\section*{Appendix: Critical thickness for laminate crystallisation from free-energy data}

An amorphous layer confined between two barriers releases bulk free energy when it crystallises, and it exchanges two amorphous interfaces for two crystalline ones. We derive the thickness at which these contributions balance, infer it and the two parameters behind it from a set of free-energy differences, and follow the errors of the data into the results. The system is a model of an HfO$_2$ layer between Al$_2$O$_3$ layers. The data are made for the exercise, so every inferred value belongs to the model and is no claim about the real oxides.

\subsection*{Model and threshold}

Two states of the layer are compared at the same temperature, pressure and area: the fully amorphous state A and the fully crystalline state C. The following premises are taken to hold at every thickness considered, the threshold included.
\begin{enumerate}
\item The two interfaces are planar and identical. Each has a free energy per area, $\gamma_A$ or $\gamma_C$, that is independent of the layer thickness.
\item No material crosses the interfaces, and the barriers are the same in both states.
\item Neither state stores strain energy, and the crystalline state contains no grain boundaries.
\end{enumerate}

Let the layer contain $\nu$ formula units per area, with bulk Gibbs energies $\mu_A$ and $\mu_C$ per formula unit. The Gibbs energies per area of the two states are
\begin{equation}
f_A=\nu\mu_A+2\gamma_A+f_B,\qquad f_C=\nu\mu_C+2\gamma_C+f_B,
\label{eq:states}
\end{equation}
where $f_B$ is the contribution of the barriers. Thickness and volume refer by convention to the amorphous phase, whose volume per formula unit is $v_A$. The thickness is then $d=\nu v_A$, and the bulk free energy released per volume is $G=(\mu_A-\mu_C)/v_A$, taken to be positive. With $\Delta\gamma=\gamma_C-\gamma_A$, subtraction gives the change on complete crystallisation,
\begin{equation}
y(d)=f_C-f_A=2\Delta\gamma-Gd .
\label{eq:line}
\end{equation}
For $\Delta\gamma>0$ this can be written as $y=G(d^{*}-d)$, with the critical thickness
\begin{equation}
d^{*}=\frac{2\Delta\gamma}{G}=\frac{2(\gamma_C-\gamma_A)}{G}.
\label{eq:dstar}
\end{equation}
Complete crystallisation therefore lowers the free energy if and only if $d>d^{*}$. For $\Delta\gamma\le0$, Eq.~\eqref{eq:line} is negative at every positive thickness and there is no threshold. The sign of $\Delta\gamma$ is thus one of the things the data have to establish.

Two invariances decide what can be inferred. Adding the same constant to $\gamma_A$ and $\gamma_C$ leaves $y$ unchanged, so values of $y$ determine their difference but neither of them separately. Multiplying $G$ and $\Delta\gamma$ by the same positive factor leaves the sign of $y$ unchanged, so a record of which state is the lower at each thickness constrains $d^{*}$ but cannot separate $G$ from $\Delta\gamma$. Values of $y$ itself at two or more distinct thicknesses fix the slope and intercept of Eq.~\eqref{eq:line}, and hence both parameters.

\subsection*{Data and inversion}

Table~\ref{tab:data} lists values of $y$ as a free-energy calculation on $n=6$ stacks at one temperature and pressure would yield them. We take
\begin{equation}
y_i=2\Delta\gamma-Gd_i+e_i ,
\label{eq:noise}
\end{equation}
where the errors $e_i$ are independent and Gaussian, with zero mean and the known standard deviation $\sigma=0.08$~J\,m$^{-2}$. The thicknesses are treated as free of error until errors common to all points are introduced below. A hat marks an estimate, a quoted $\pm$ is one standard deviation, and error formulas are evaluated with the estimates in place of the unknown parameters.

\begin{table}[h]
\centering
\caption{Free-energy change on complete crystallisation of the model HfO$_2$ layer. The values are made for the exercise and rounded to two decimals.}
\label{tab:data}
\begin{tabular}{lcccccc}
\hline
$d_i$ (nm) & $3$ & $4$ & $5$ & $6$ & $7$ & $8$ \\
$y_i$ (J\,m$^{-2}$) & $-0.55$ & $-1.19$ & $-1.53$ & $-2.14$ & $-2.66$ & $-3.02$ \\
\hline
\end{tabular}
\end{table}

All six values are negative, so a threshold has to be found by extrapolation to thinner layers. Let $\bar d$ and $\bar y$ be the arithmetic means of the data, and define
\begin{equation}
u_i=d_i-\bar d,\qquad S=\sum_i u_i^2,\qquad m=2\Delta\gamma-G\bar d .
\label{eq:centre}
\end{equation}
The model line then reads $y=m-G(d-\bar d)$. For the errors of Eq.~\eqref{eq:noise}, maximising the likelihood is the same as minimising
\begin{equation}
\chi^2=\frac{1}{\sigma^2}\sum_i\left(y_i-m+Gu_i\right)^2 .
\label{eq:chi}
\end{equation}
Because $\sum_i u_i=0$, the conditions $\partial\chi^2/\partial m=0$ and $\partial\chi^2/\partial G=0$ decouple and give
\begin{equation}
\hat m=\bar y,\qquad \hat G=-\frac{1}{S}\sum_i u_iy_i .
\label{eq:fit}
\end{equation}
Equations~\eqref{eq:centre} and \eqref{eq:dstar} convert these into
\begin{equation}
\widehat{\Delta\gamma}=\frac{\bar y+\hat G\bar d}{2},\qquad
\hat d^{*}=\bar d+\frac{\bar y}{\hat G}.
\label{eq:est}
\end{equation}
The data have $\bar d=5.5$~nm, $S=17.5$~nm$^2$ and $\bar y=-1.848$~J\,m$^{-2}$. It follows that $\hat G=0.496$~GJ\,m$^{-3}$, $\widehat{\Delta\gamma}=0.441$~J\,m$^{-2}$ and $\hat d^{*}=1.78$~nm.

The residuals $r_i=y_i-\bar y+\hat Gu_i$, listed in Table~\ref{tab:res}, give $\chi^2_{\min}=4.19$. Under Eq.~\eqref{eq:noise} this minimum follows the chi-square distribution with $n-2=4$ degrees of freedom, whose density is $x\,\mathrm e^{-x/2}/4$. The probability of a larger value is
\begin{equation}
p=\left(1+\frac{\chi^2_{\min}}{2}\right)\exp\left(-\frac{\chi^2_{\min}}{2}\right)=0.38,
\label{eq:p}
\end{equation}
so the scatter is consistent with a straight line and the stated $\sigma$ over the range of the data.

\subsection*{Random errors of the parameters}

Inserting Eq.~\eqref{eq:noise} into Eq.~\eqref{eq:fit} expresses the errors of the estimates through those of the data:
\begin{equation}
\hat m-m=\frac1n\sum_i e_i,\qquad \hat G-G=-\frac1S\sum_i u_ie_i .
\label{eq:err}
\end{equation}
Both have zero mean. Since $\langle e_ie_j\rangle=\sigma^2\delta_{ij}$, their variances are $\sigma^2/n$ and $\sigma^2/S$, and their covariance is proportional to $\sum_i u_i$ and vanishes. The estimate $\widehat{\Delta\gamma}=(\hat m+\hat G\bar d)/2$ is linear in these two uncorrelated quantities, so the standard deviations $\sigma_G$ of $\hat G$ and $\sigma_\gamma$ of $\widehat{\Delta\gamma}$ obey
\begin{equation}
\sigma_G^2=\frac{\sigma^2}{S},\qquad
\sigma_\gamma^2=\frac{\sigma^2}{4}\left(\frac1n+\frac{\bar d^{\,2}}{S}\right).
\label{eq:var}
\end{equation}
The covariance of $\hat G$ and $\widehat{\Delta\gamma}$ is $\sigma^2\bar d/(2S)$, and their correlation coefficient is
\begin{equation}
\rho=\frac{\bar d}{\sqrt{\bar d^{\,2}+S/n}} .
\label{eq:rho}
\end{equation}
The values are $\sigma_G=0.019$~GJ\,m$^{-3}$, $\sigma_\gamma=0.055$~J\,m$^{-2}$ and $\rho=0.955$. The correlation is positive because the fitted line passes through $(\bar d,\bar y)$: a steeper line through that point has a higher intercept at $d=0$.

\subsection*{Random error of the threshold}

The threshold is a ratio of two correlated estimates. Its error follows from evaluating the fitted line at the true $d^{*}$. By Eq.~\eqref{eq:est} the fitted value there is $\hat G(\hat d^{*}-d^{*})$. The true line vanishes at $d^{*}$, so the same value also equals $(\hat m-m)-(\hat G-G)(d^{*}-\bar d)$. With Eq.~\eqref{eq:err} this gives the identity
\begin{equation}
\hat G\,(\hat d^{*}-d^{*})=\sum_i c_ie_i,\qquad
c_i=\frac1n+\frac{(d^{*}-\bar d)\,u_i}{S}.
\label{eq:weights}
\end{equation}
To first order in the errors, $\hat G$ on the left may be replaced by $G$, and an error $e_i$ moves the threshold by $c_ie_i/G$. Table~\ref{tab:res} lists the weights. They sum to one, and the thinnest layer has the largest. Those of the two thickest layers are negative: raising either value of $y$ flattens the line and moves its zero to a smaller thickness.

\begin{table}[h]
\centering
\caption{Residuals of the fit and weights with which the data errors enter the threshold.}
\label{tab:res}
\begin{tabular}{lcccccc}
\hline
$d_i$ (nm) & $3$ & $4$ & $5$ & $6$ & $7$ & $8$ \\
$r_i$ (J\,m$^{-2}$) & $0.058$ & $-0.086$ & $0.070$ & $-0.044$ & $-0.067$ & $0.069$ \\
$c_i$ & $0.699$ & $0.486$ & $0.273$ & $0.060$ & $-0.153$ & $-0.365$ \\
\hline
\end{tabular}
\end{table}

Summing the independent contributions gives the first-order standard deviation of the threshold,
\begin{equation}
\sigma_{*}=\frac{\sigma}{G}\sqrt{H},\qquad
H=\sum_i c_i^2=\frac1n+\frac{(d^{*}-\bar d)^2}{S}.
\label{eq:sstar}
\end{equation}
The first term of $H$ comes from the height of the line and the second from its slope, acting over the distance of extrapolation. Here $H=0.959$ and $\sigma_{*}=0.16$~nm. Linearising Eq.~\eqref{eq:dstar} directly gives the same variance in the form
\begin{equation}
\left(\frac{\sigma_{*}}{d^{*}}\right)^2=
\left(\frac{\sigma_\gamma}{\Delta\gamma}\right)^2+\left(\frac{\sigma_G}{G}\right)^2
-2\rho\,\frac{\sigma_\gamma}{\Delta\gamma}\,\frac{\sigma_G}{G}.
\label{eq:ratio}
\end{equation}
Omitting the last term would give $0.23$~nm, too large by a factor of $1.47$, because errors of equal sign in numerator and denominator partly cancel in the ratio.

A confidence interval can be obtained without linearisation, by Fieller's construction. The right side of Eq.~\eqref{eq:weights} is Gaussian with variance $\sigma^2H$. For any $z>0$, the true threshold therefore satisfies
\begin{equation}
\hat G^2(\hat d^{*}-d^{*})^2\le z^2\sigma^2\left[\frac1n+\frac{(d^{*}-\bar d)^2}{S}\right]
\label{eq:pivot}
\end{equation}
with probability $\operatorname{erf}(z/\sqrt2)$. Put $w=d^{*}-\bar d$, $\hat w=\hat d^{*}-\bar d$ and $\kappa=(z\sigma_G/\hat G)^2$. The inequality becomes
\begin{equation}
(1-\kappa)w^2-2\hat w w+\hat w^2-\frac{\kappa S}{n}\le0 .
\label{eq:quadratic}
\end{equation}
For $\kappa<1$, that is, for a slope more than $z$ standard deviations from zero, its solutions form the interval between
\begin{equation}
d_{\pm}=\bar d+\frac{\hat w\pm\sqrt{\kappa\left[\hat w^2+(1-\kappa)S/n\right]}}{1-\kappa}.
\label{eq:fieller}
\end{equation}
With $z=2$ the probability is $95.4$\%, $\kappa=0.0059$, and the interval runs from $1.44$ to $2.07$~nm. The linearised interval $\hat d^{*}\pm z\sigma_{*}$ runs from $1.46$ to $2.09$~nm. The centre of Eq.~\eqref{eq:fieller} is displaced from $\hat d^{*}$ by $\kappa\hat w/(1-\kappa)$, which is negative here and so points away from the data.

The confidence band around the fitted line is narrowest at $\bar d$ and widens along the extrapolation to thinner layers, where its edges cross $y=0$ at the Fieller limits $d_-=1.44$~nm and $d_+=2.07$~nm. The figure shows the six data points, the line $\bar y-\hat G(d-\bar d)$ and these edges, which lie $z\sigma\sqrt{1/n+(d-\bar d)^2/S}$ above and below it, for $z=2$ and $\sigma=0.08$~J\,m$^{-2}$.

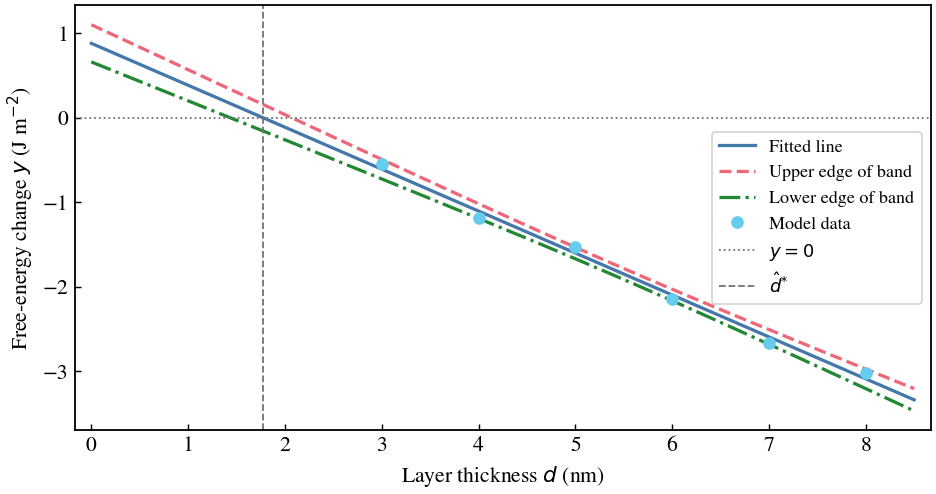

Equation~\eqref{eq:sstar} also shows how further data reduce the error. Repeating all six points with independent errors doubles $n$ and $S$, halves $H$ and gives $\sigma_{*}=0.112$~nm. A single new point placed at the estimated threshold instead supplies, to first order, an independent estimate of $y(d^{*})$ with variance $\sigma^2$. Inverse variances add, so $1/H$ becomes $1/H+1$, and
\begin{equation}
\sigma_{*}'=\frac{\sigma}{G}\sqrt{\frac{H}{1+H}}=0.113~\mathrm{nm}.
\label{eq:new}
\end{equation}
For this data set, one point at the threshold achieves nearly the same precision as a repetition of all six.

\subsection*{Errors common to all points}

Let the recorded thicknesses and energies now carry scale errors $\epsilon$ and $\eta$ and offsets $d_0$ and $y_0$, each the same for all stacks:
\begin{equation}
d'=(1+\epsilon)d+d_0,\qquad y'=(1+\eta)y+y_0 .
\label{eq:map}
\end{equation}
Eliminating $d$ and $y$ with Eq.~\eqref{eq:line} gives $y'=2\Delta\gamma'-G'd'$, where
\begin{equation}
G'=\frac{1+\eta}{1+\epsilon}\,G,\qquad
\Delta\gamma'=(1+\eta)\left[\Delta\gamma+\frac{Gd_0}{2(1+\epsilon)}\right]+\frac{y_0}{2}.
\label{eq:primed}
\end{equation}
The recorded relation is again a straight line. These errors therefore produce no residuals, and the test of Eq.~\eqref{eq:p} cannot detect them. To first order they shift the inferred quantities by
\begin{equation}
\begin{aligned}
\delta G&=(\eta-\epsilon)\,G,\\
\delta(\Delta\gamma)&=\eta\,\Delta\gamma+\tfrac12\,(Gd_0+y_0),\\
\delta d^{*}&=\epsilon\,d^{*}+d_0+y_0/G .
\end{aligned}
\label{eq:shifts}
\end{equation}
The energy scale drops out of the threshold, as the invariance under a common factor in $G$ and $\Delta\gamma$ requires. The thickness scale drops out of $\Delta\gamma$, and both offsets drop out of $G$.

We assume standard deviations of $2$\% for $\epsilon$, $5$\% for $\eta$, $0.1$~nm for $d_0$ and $0.03$~J\,m$^{-2}$ for $y_0$, and take these four errors to have zero mean and to be independent of each other and of the $e_i$. Their contributions then add in quadrature to the random errors of the six original points, as in Table~\ref{tab:budget}.

\begin{table}[h]
\centering
\caption{First-order contributions to the standard deviations of the inferred quantities.}
\label{tab:budget}
\begin{tabular}{lccc}
\hline
Source & $G$ (GJ\,m$^{-3}$) & $\Delta\gamma$ (J\,m$^{-2}$) & $d^{*}$ (nm) \\
\hline
Random errors $e_i$ & $0.019$ & $0.055$ & $0.158$ \\
Thickness scale $\epsilon$ & $0.010$ & $0$ & $0.036$ \\
Energy scale $\eta$ & $0.025$ & $0.022$ & $0$ \\
Thickness offset $d_0$ & $0$ & $0.025$ & $0.100$ \\
Energy offset $y_0$ & $0$ & $0.015$ & $0.060$ \\
\hline
Total & $0.033$ & $0.066$ & $0.200$ \\
\hline
\end{tabular}
\end{table}

The energy scale is the largest single contribution for $G$, and the random errors are the largest for $\Delta\gamma$ and $d^{*}$. The common errors are unaffected by repetition, and they alone leave $0.12$~nm in the threshold. The inferred parameters of the model are
\begin{equation}
\begin{aligned}
G&=(0.496\pm 0.033)~\mathrm{GJ\,m^{-3}},\\
\Delta\gamma&=(0.441\pm 0.066)~\mathrm{J\,m^{-2}},\\
d^{*}&=(1.78\pm 0.20)~\mathrm{nm}.
\end{aligned}
\label{eq:result}
\end{equation}
The interface term lies $6.7$ total standard deviations above zero, which supports the condition $\Delta\gamma>0$ for a threshold to exist.

\subsection*{Threshold in deposition cycles}

Let the HfO$_2$ thickness after $N$ cycles of atomic layer deposition be $d=g(N-N_0)$ for $N>N_0$. We assume a growth per cycle $g=(0.100\pm 0.003)$~nm and a nucleation delay $N_0=3\pm 1$ cycles, with errors $\sigma_g$ and $\sigma_0$ independent of each other and of all earlier ones. The critical cycle number and its first-order variance are
\begin{equation}
N^{*}=N_0+\frac{d^{*}}{g},\qquad
\sigma_N^2=\sigma_0^2+\left(\frac{\sigma_{\mathrm{tot}}}{g}\right)^2+\left(\frac{d^{*}\sigma_g}{g^2}\right)^2,
\label{eq:cycles}
\end{equation}
where $\sigma_{\mathrm{tot}}$ is the total standard deviation of $d^{*}$ in Eq.~\eqref{eq:result}. This gives $N^{*}=20.8\pm 2.3$, with the largest contribution coming from the threshold itself. With a margin of at least $2$ standard deviations, a model layer grown with $16$ cycles or fewer has a lower free energy when amorphous than when fully crystalline, and one grown with $26$ cycles or more lowers its free energy by complete crystallisation.